# Loss-optimal barrier height of a Schottky rectifier

A higher Schottky barrier raises the forward drop linearly and lowers the leakage exponentially. The sum of conduction and leakage loss therefore has a minimum at a definite barrier height. For duty $D$, forward current density $J_F$ and blocking voltage $V_R$, the minimum lies where the leakage current density is

$$J_R=\frac{D\,J_F}{1-D}\,\frac{kT/q}{V_R},$$

and the average leakage loss there is $D J_F kT/q$. The derivation below starts from stated premises and also gives the barrier height itself, the cost of missing it, and the effect of relaxing the assumptions of strong forward current, unit ideality and constant barrier lowering.

## Conventions and premises

The barrier $\phi_B$ is a positive voltage: $q\phi_B$ is the energy from the metal Fermi level to the conduction-band edge at the contact, before any lowering by the field. The semiconductor is n-type. All currents and losses refer to unit active area, $V_R$ and $J_R$ are magnitudes, and $V_t=kT/q$ is the thermal voltage.

1. **Rectangular operation.** In each period the diode conducts $J_F$ for the fraction $D$ and blocks $V_R$ for the fraction $1-D$, with $0<D<1$. The energy of the transitions does not depend on $\phi_B$.
2. **Fixed temperature.** The junction stays at $T$ when the barrier is changed.
3. **Thermionic emission with unit ideality.** The saturation current density is
$$J_S=A^*T^2e^{-\phi_B/V_t},\tag{1}$$
where $A^*$ is the Richardson constant. In forward conduction the barrier lowering is taken as zero, and $J_F\gg J_S$, so that $J_F=J_S\,e^{V_j/V_t}$ with $V_j$ the voltage across the junction.
4. **Series resistance.** The drift region, substrate and contacts add a drop $\rho J_F$, where the specific resistance $\rho$ does not depend on $\phi_B$.
5. **Thermionic leakage.** At $V_R\gg V_t$ the field lowers the barrier by $\Delta\phi$, which does not depend on $\phi_B$. Emission from the metal then gives
$$J_R=A^*T^2e^{-(\phi_B-\Delta\phi)/V_t}.\tag{2}$$

The quantities held fixed during the optimisation are $D$, $J_F$, $V_R$, $T$, $A^*$, $\rho$ and $\Delta\phi$. The variable is $\phi_B$.

## Step 1: the two losses

Let $\tau$ be the period. The average loss from conduction and blocking is

$$P=\frac1\tau\left[\int_0^{D\tau}J_FV_F\,dt+\int_{D\tau}^{\tau}J_RV_R\,dt\right]=D J_F V_F+(1-D)V_RJ_R,\tag{3}$$

because each integrand is constant in its interval.

The forward drop is $V_F=V_j+\rho J_F$. Taking the logarithm of $J_F=J_Se^{V_j/V_t}$ and inserting (1) gives

$$V_j=V_t\ln\frac{J_F}{J_S}=\phi_B+V_t\ln\frac{J_F}{A^*T^2}.\tag{4}$$

The barrier enters the forward drop with slope one: each millivolt of barrier adds one millivolt of drop at fixed current.

With (2) and (4), the loss as a function of the barrier is

$$P(\phi_B)=D J_F\left[\phi_B+V_t\ln\frac{J_F}{A^*T^2}+\rho J_F\right]+(1-D)V_RA^*T^2e^{-(\phi_B-\Delta\phi)/V_t}.\tag{5}$$

## Step 2: the stationary point

In the first term of (5), only $\phi_B$ inside the bracket varies, which contributes $D J_F$ to the derivative. Differentiating the exponential multiplies the second term by $-1/V_t$. Hence

$$\frac{dP}{d\phi_B}=D J_F-\frac{(1-D)V_RJ_R}{V_t}.\tag{6}$$

The first term is the conduction loss added per volt of barrier, and the second is the leakage loss saved per volt. Setting them equal gives

$$\boxed{(1-D)V_RJ_R=D J_FV_t}\tag{7}$$

and, after division by $(1-D)V_R$,

$$\boxed{J_R=\frac{D J_FV_t}{(1-D)V_R}}\tag{8}$$

The left side of (7) is the average leakage loss. The Richardson constant, the lowering and the series resistance have cancelled from it. Two materials that satisfy the premises at the same $D$, $J_F$ and $T$ therefore have the same leakage loss at their respective optima.

## Step 3: proof that it is the minimum

Differentiating (6) once more gives

$$\frac{d^2P}{d\phi_B^2}=\frac{(1-D)V_RJ_R}{V_t^2}>0.\tag{9}$$

The function (5) is strictly convex, so its stationary point is unique and is its global minimum. At that point (7) turns the second derivative into $D J_F/V_t$.

## Step 4: the barrier and the forward drop

Equating (2) and (8) and solving for the barrier gives

$$\phi_{\rm opt}=\Delta\phi+V_t\ln\frac{(1-D)V_RA^*T^2}{D J_FV_t}.\tag{10}$$

The material thus enters the barrier that has to be made, through $A^*$ and $\Delta\phi$, although it has left the leakage loss.

Inserting (10) into (4), the factors $A^*T^2$ and $J_F$ cancel between the logarithms:

$$V_{j,\rm opt}=\Delta\phi+V_t\ln\frac{(1-D)V_R}{D V_t}.\tag{11}$$

A design for a larger $J_F$ has a lower optimal barrier by (10), but the same junction drop by (11).

Dividing (7) by the conduction loss $D J_FV_F$ gives the ratio of the two losses at the optimum:

$$\frac{\text{leakage loss}}{\text{conduction loss}}=\frac{V_t}{V_F}.\tag{12}$$

The optimum balances the slopes of the two losses. The losses themselves are equal there only if $V_F=V_t$.

## Step 5: the cost of a barrier error

Let the barrier be $\phi_{\rm opt}+\delta$. The conduction loss changes by $D J_F\delta$. The leakage loss, which is $D J_FV_t$ at the optimum, is multiplied by $e^{-\delta/V_t}$. The excess loss is therefore

$$P(\phi_{\rm opt}+\delta)-P(\phi_{\rm opt})=D J_FV_t\left[\frac{\delta}{V_t}+e^{-\delta/V_t}-1\right].\tag{13}$$

To compare errors of equal size $|\delta|=xV_t$ with $x>0$, subtract the bracket for the high barrier from that for the low one:

$$\left(-x+e^{x}-1\right)-\left(x+e^{-x}-1\right)=2(\sinh x-x)>0.$$

The inequality holds because the power series of $\sinh x$ is $x$ plus positive terms. A barrier that is too low thus costs more than one that is too high by the same amount.

## Step 6: keeping the full forward law

Premise 3 used $J_F\gg J_S$. The full thermionic law is $J_F=J_S(e^{V_j/V_t}-1)$, which gives $V_j=V_t\ln(1+J_F/J_S)$. Define

$$u=\frac{J_S}{J_F},\qquad \eta=\frac{D V_t}{(1-D)V_R}\,e^{-\Delta\phi/V_t}.$$

From (1), $dJ_S/d\phi_B=-J_S/V_t$, so

$$\frac{dV_j}{d\phi_B}=\frac{J_F}{J_F+J_S}=\frac1{1+u}.$$

Since $J_R=J_Se^{\Delta\phi/V_t}$, the second term of (6) equals $D J_Fu/\eta$. The derivative of the loss becomes

$$\frac{dP}{d\phi_B}=D J_F\left[\frac1{1+u}-\frac u\eta\right].\tag{14}$$

As $\phi_B$ rises, $u$ falls and the bracket increases, so the loss is again strictly convex. Its minimum is at the positive root of $u(1+u)=\eta$:

$$u_*=\frac{\sqrt{1+4\eta}-1}{2}.\tag{15}$$

The leakage loss at this minimum is $D J_FV_tu_*/\eta=D J_FV_t/(1+u_*)$. Because $0<u_*<\eta$, it lies below $D J_FV_t$ by a fraction smaller than $\eta$. The condition for (7) and (8) is therefore $\eta\ll1$, which can be checked before the barrier is known.

## Step 7: relaxing ideality and constant lowering

Suppose the forward law has a constant ideality factor $n$, so that $J_F=J_Se^{V_j/(nV_t)}$. Then $V_j=n[\phi_B+V_t\ln(J_F/A^*T^2)]$, and the conduction slope becomes $nD J_F$. Suppose also that the lowering varies with the barrier at the rate $g=d\Delta\phi/d\phi_B<1$. The exponent in (2) then changes at the rate $-(1-g)/V_t$. Balancing the slopes gives

$$(1-D)V_RJ_R=\frac{n}{1-g}\,D J_FV_t.\tag{16}$$

Setting $n=1$ and $g=0$ recovers (7).

The rate $g$ follows for image-force lowering in a uniformly doped drift region that is not fully depleted. Let $N$ be the donor density, $\varepsilon_s$ the permittivity and $V_{bi}>0$ the built-in voltage. The depletion approximation and the image-force law give

$$E_m=\sqrt{\frac{2qN(V_R+V_{bi})}{\varepsilon_s}},\qquad \Delta\phi=\sqrt{\frac{qE_m}{4\pi\varepsilon_s}},$$

so $\Delta\phi\propto(V_R+V_{bi})^{1/4}$. At fixed doping and temperature $V_{bi}$ rises one for one with $\phi_B$, hence

$$g=\frac{\Delta\phi}{4(V_R+V_{bi})}<\frac{\Delta\phi}{4V_R}.\tag{17}$$

For this lowering mechanism, treating $\Delta\phi$ as independent of $\phi_B$ in the balance (7) is justified when $\Delta\phi\ll4V_R$.

## Numerical illustration: a 3300 V 4H-SiC diode

The diode blocks 3300 V at a junction temperature of 425 K and conducts with duty 0.1. The model assumes a forward current density of 100 A/cm², a Richardson constant of 150 A/(cm² K²) and a barrier lowering of 0.15 V at the blocking voltage. The barrier and drop below are results of this model.

The thermal voltage is $V_t=$ 36.6 mV. Equations (7), (8), (10) and (11) then give:

| Quantity at the optimum | Value |
|---|---|
| Leakage current density $J_R$ | 1.23 × 10⁻⁴ A/cm² |
| Average leakage loss $D J_FV_t$ | 0.366 W/cm² |
| Barrier height $\phi_{\rm opt}$ | 1.11 V |
| Junction drop $V_{j,\rm opt}$ | 0.648 V |
| Junction conduction loss $D J_FV_{j,\rm opt}$ | 6.48 W/cm² |

The series resistance adds $D\rho J_F^2$ to the loss and leaves every entry of the table unchanged.

For a contact whose Fermi level lies in the gap, $q\phi_B$ must lie between zero and the band gap. The compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated), and the model uses it at 425 K. The optimal barrier lies inside this interval.

The small parameter of Step 6 is $\eta=$ 2.05 × 10⁻⁸, which bounds the fractional error of the leakage loss due to the simplified forward law. If the assumed lowering is of the image-force type in (17), then $g$ is below 1.14 × 10⁻⁵.

By (13), a barrier 0.1 V above the optimum adds 0.658 W/cm² to the loss, while a barrier 0.1 V below it adds 4.25 W/cm². Under these conditions, a design target slightly above $\phi_{\rm opt}$ gives protection against the steeper side of the loss curve.

The junction conduction loss rises linearly with the barrier height, whereas the leakage loss falls exponentially; both are plotted with their sum for $V_R=$ 3300 V, $T=$ 425 K, $D=$ 0.1, $J_F=$ 100 A/cm², $A^*=$ 150 A/(cm² K²) and $\Delta\phi=$ 0.15 V, without the constant series-resistance term. The sum has its minimum at $\phi_{\rm opt}=$ 1.11 V, well above the barrier at which the two losses are equal, and it climbs more steeply on the low-barrier side.

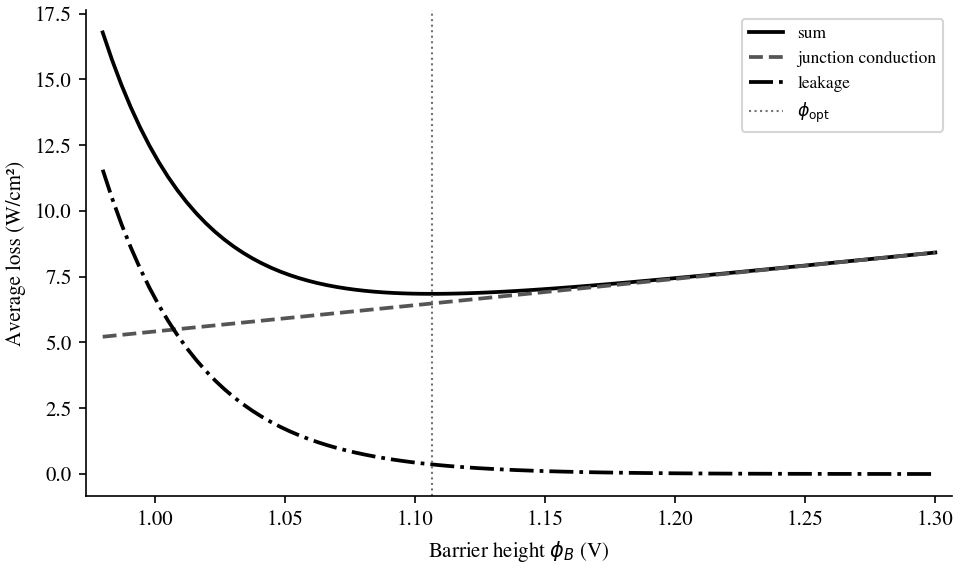

